# Fermion coherent states and the number parity of trapped lithium-6

## Statement

Take finitely many fermion modes $c_k$, with number operator $N=\sum_k c_k^\dagger c_k$. The Grassmann variables $\eta_k,\eta_k^*$ anticommute with one another, with the differentials and with all $c_k,c_k^\dagger$, and commute with the vacuum $|0\rangle$. Integration obeys $\int d\eta\,1=0$ and $\int d\eta\,\eta=1$, innermost differential first. Define

$$|\eta\rangle=e^{-\sum_k\eta_kc_k^\dagger}|0\rangle,\qquad \langle\eta|=\langle0|e^{-\sum_kc_k\eta_k^*},\qquad d\nu=\prod_k d\eta_k^*\,d\eta_k\,e^{-\eta_k^*\eta_k}.$$

Then, for an operator $A$ on Fock space,

$$\int d\nu\,|\eta\rangle\langle\eta|=1,\tag{1}$$

$$\operatorname{Tr}A=\int d\nu\,\langle-\eta|A|\eta\rangle,\qquad \operatorname{Tr}\left[(-1)^NA\right]=\int d\nu\,\langle\eta|A|\eta\rangle.\tag{2}$$

The first trace is called antiperiodic, the second periodic.

For noninteracting fermions with levels $\epsilon_k$, chemical potential $\mu$ and $\beta=1/k_BT$, put $x_k=e^{-\beta(\epsilon_k-\mu)}$. The grand partition function, mean number and mean parity $P=\langle(-1)^N\rangle$ are

$$Z=\prod_k(1+x_k),\qquad \bar N=\sum_k\frac{x_k}{1+x_k},\qquad P=\prod_k\tanh\frac{\beta(\epsilon_k-\mu)}{2}.\tag{3}$$

## Proof

For one mode, $e^{-\eta^*\eta}=1+\eta\eta^*$. Hence $1$ and $\eta\eta^*$ each integrate to 1 with the measure $d\nu$, while $\eta$ and $\eta^*$ integrate to 0.

Write the Fock states as $|n\rangle=c_{k_1}^\dagger\cdots c_{k_p}^\dagger|0\rangle$ with $k_1<\dots<k_p$. Set $\eta_n=\eta_{k_p}\cdots\eta_{k_1}$ and $\eta_n^*=\eta_{k_1}^*\cdots\eta_{k_p}^*$. Expanding the exponentials gives

$$|\eta\rangle=\sum_n|n\rangle\eta_n,\qquad \langle\eta|=\sum_m\eta_m^*\langle m|.$$

An unpaired variable integrates to zero. For $m=n$, the commuting pairs $\eta_k\eta_k^*$ can be removed from $\eta_n\eta_n^*$ from the middle outwards. Thus $\int d\nu\,\eta_n\eta_m^*=\delta_{nm}$, which proves (1).

In a matrix element the monomials stand in the opposite order, and $\eta_n^*\eta_n=(-1)^p\eta_n\eta_n^*$. For $\zeta=\pm1$, therefore,

$$\int d\nu\,\langle\zeta\eta|A|\eta\rangle=\sum_n(-\zeta)^p\langle n|A|n\rangle,$$

which proves (2).

For $A=\exp[-\beta\sum_k(\epsilon_k-\mu)c_k^\dagger c_k]$ the matrix element is $\prod_k(1+\zeta x_k\eta_k^*\eta_k)$, and each mode integrates to $1-\zeta x_k$. The antiperiodic trace gives $Z$, and $\bar N=\beta^{-1}\partial_\mu\ln Z$. The periodic trace gives $\prod_k(1-x_k)$, whose ratio to $Z$ is $P$. These expressions converge for infinitely many modes when $\sum_kx_k$ is finite.

## Question

Model lithium-6 atoms as noninteracting fermions in one internal state, exchanging energy and atoms with a reservoir. In an isotropic harmonic trap, shell $s=0,1,\dots$ has energy, measured from the trap bottom, and degeneracy

$$\epsilon_s=\hbar\omega\left(s+\tfrac32\right),\qquad g_s=\tfrac12(s+1)(s+2).$$

Start from an assumed trap frequency $\omega/2\pi$ of 10 kHz, a temperature of 50 nK and $\mu=3\hbar\omega$. Then $b=\beta\hbar\omega$ is 9.60. How do $\bar N$ and $P$ respond when one of $T$, $\mu$, $\omega$ or the number of internal states changes while the others stay fixed?

## Prediction by reasoning

Let $N_0$ modes lie below $\mu$ and none at $\mu$, and put $y_s=e^{-\beta|\epsilon_s-\mu|}$. Each mode below $\mu$ contributes a negative factor to $P$, so

$$P=(-1)^{N_0}\exp\Big(-2\sum_sg_s\operatorname{artanh}y_s\Big).$$

For an estimate, keep the shells just below ($-$) and just above ($+$) the chemical potential, to first order in their $y_s$ in $\bar N$ and in the exponent:

$$\bar N\approx N_0+g_+y_+-g_-y_-,\qquad P\approx(-1)^{N_0}e^{-2S},\qquad S=g_-y_-+g_+y_+.\tag{4}$$

Here $S$ counts holes plus extra atoms, each of which reverses the parity. Initially $N_0=4$, $g_-=3$ and $g_+=6$. Both $y_\pm$ equal $y=e^{-b/2}$, which is 0.00824, so $S=9y$ and $\bar N\approx4+3y$.

1. **Heat by 10%, to $T'$.** Holes and extra atoms both multiply by $e^{(b/2)(1-T/T')}$, a factor of 1.55. Thus $P$ falls. Extra atoms outnumber holes two to one, so $\bar N$ rises.

2. **Raise $\mu$ by 0.05 $\hbar\omega$.** With $\delta=\beta\,\Delta\mu$, extra atoms multiply by $e^\delta$ and holes by $e^{-\delta}$, so $\bar N$ rises. The upper shell has more modes, and $S$ grows by $(e^{-\delta}+2e^\delta)/3$, a factor of 1.28. Thus $P$ falls.

3. **Raise $\omega$ by a fraction $r$ of 1%.** Every level rises, so $\bar N$ falls. The lower shell approaches $\mu$ by $5r\hbar\omega/2$, and the upper recedes by $7r\hbar\omega/2$. To first order in $r$, $\Delta S=-27bry/2$, so $P$ rises. Without this expansion, $S$ is multiplied by $(e^{5br/2}+2e^{-7br/2})/3$, which is 0.900.

4. **Lower $\mu$ to $5\hbar\omega/2$.** The three modes of shell $s=1$ are half occupied, so $\bar N\approx5/2$. Their factors $1-x_k$ vanish, and with them the periodic trace. Even and odd atom numbers are equally probable: $P=0$.

5. **Lower $\mu$ to $2\hbar\omega$.** Three factors change sign, so $P$ becomes negative. Now $N_0=1$, $g_-=1$ and $g_+=3$, giving $\bar N\approx1+2y$ and $S=4y$. The magnitude of $P$ exceeds its initial value.

6. **Admit a second internal state** with the same levels and $\mu$, and no interaction. Every factor in both traces occurs twice. Hence $\bar N$ doubles, and $P$ falls to $P^2$.

## Calculation

The table compares these estimates with (3), evaluated over the shells $s\le20$.

| Change | $\bar N$, estimate | $\bar N$ from (3) | $P$, estimate | $P$ from (3) |
|---|---|---|---|---|
| None | 4.0247 | 4.0245 | 0.8622 | 0.8622 |
| 1. Heating | 4.0382 | 4.0378 | 0.7951 | 0.7950 |
| 2. Higher $\mu$ | 4.0646 | 4.0636 | 0.8267 | 0.8267 |
| 3. Stiffer trap | 4.0039 | 4.0040 | 0.8751 | 0.8751 |
| 4. $\mu=5\hbar\omega/2$ | 5/2 | 2.5003 | 0 | 0 |
| 5. $\mu=2\hbar\omega$ | 1.0165 | 1.0163 | -0.9362 | -0.9362 |
| 6. Two states | 8.0494 | 8.0490 | 0.7434 | 0.7434 |

All six changes have the predicted signs. The estimated shifts from the first row agree with the calculated ones to within 5% for $\bar N$ and 1% for $P$. Heating raises $\bar N$ by 0.33% but lowers $P$ by 7.8%.

The plot below shows $P$ from (3) against $\mu$ at a fixed trap frequency of 10 kHz, for one and two internal states at 50 nK and for one state heated by 10%. The mean parity vanishes whenever $\mu$ meets a shell, but for one state it changes sign only where the degeneracy is odd, here at $3\hbar\omega/2$ and $5\hbar\omega/2$. Heating reduces $|P|$ between the shells, and the second state turns $P$ into $P^2$, which is never negative.

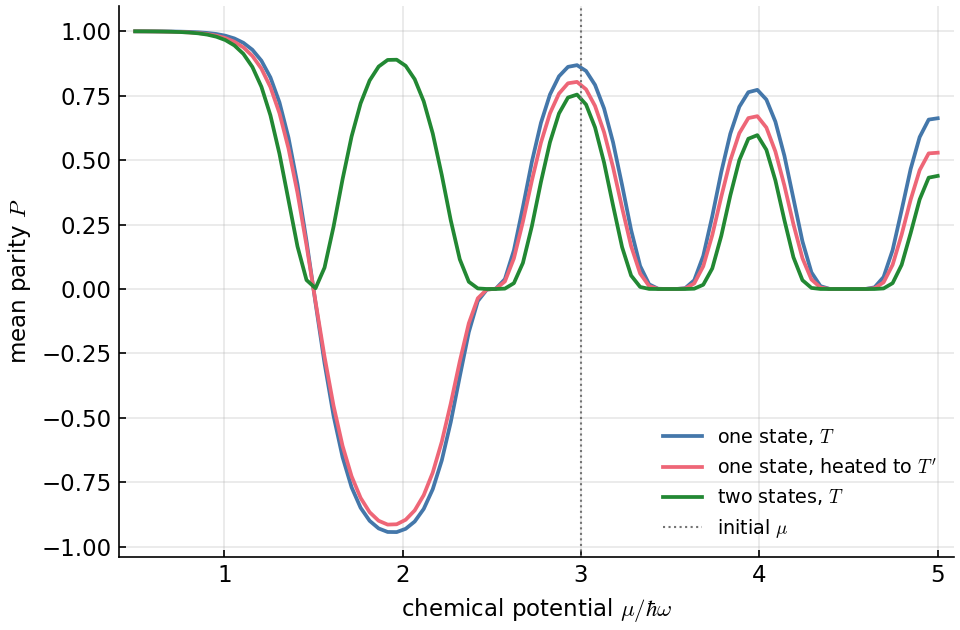

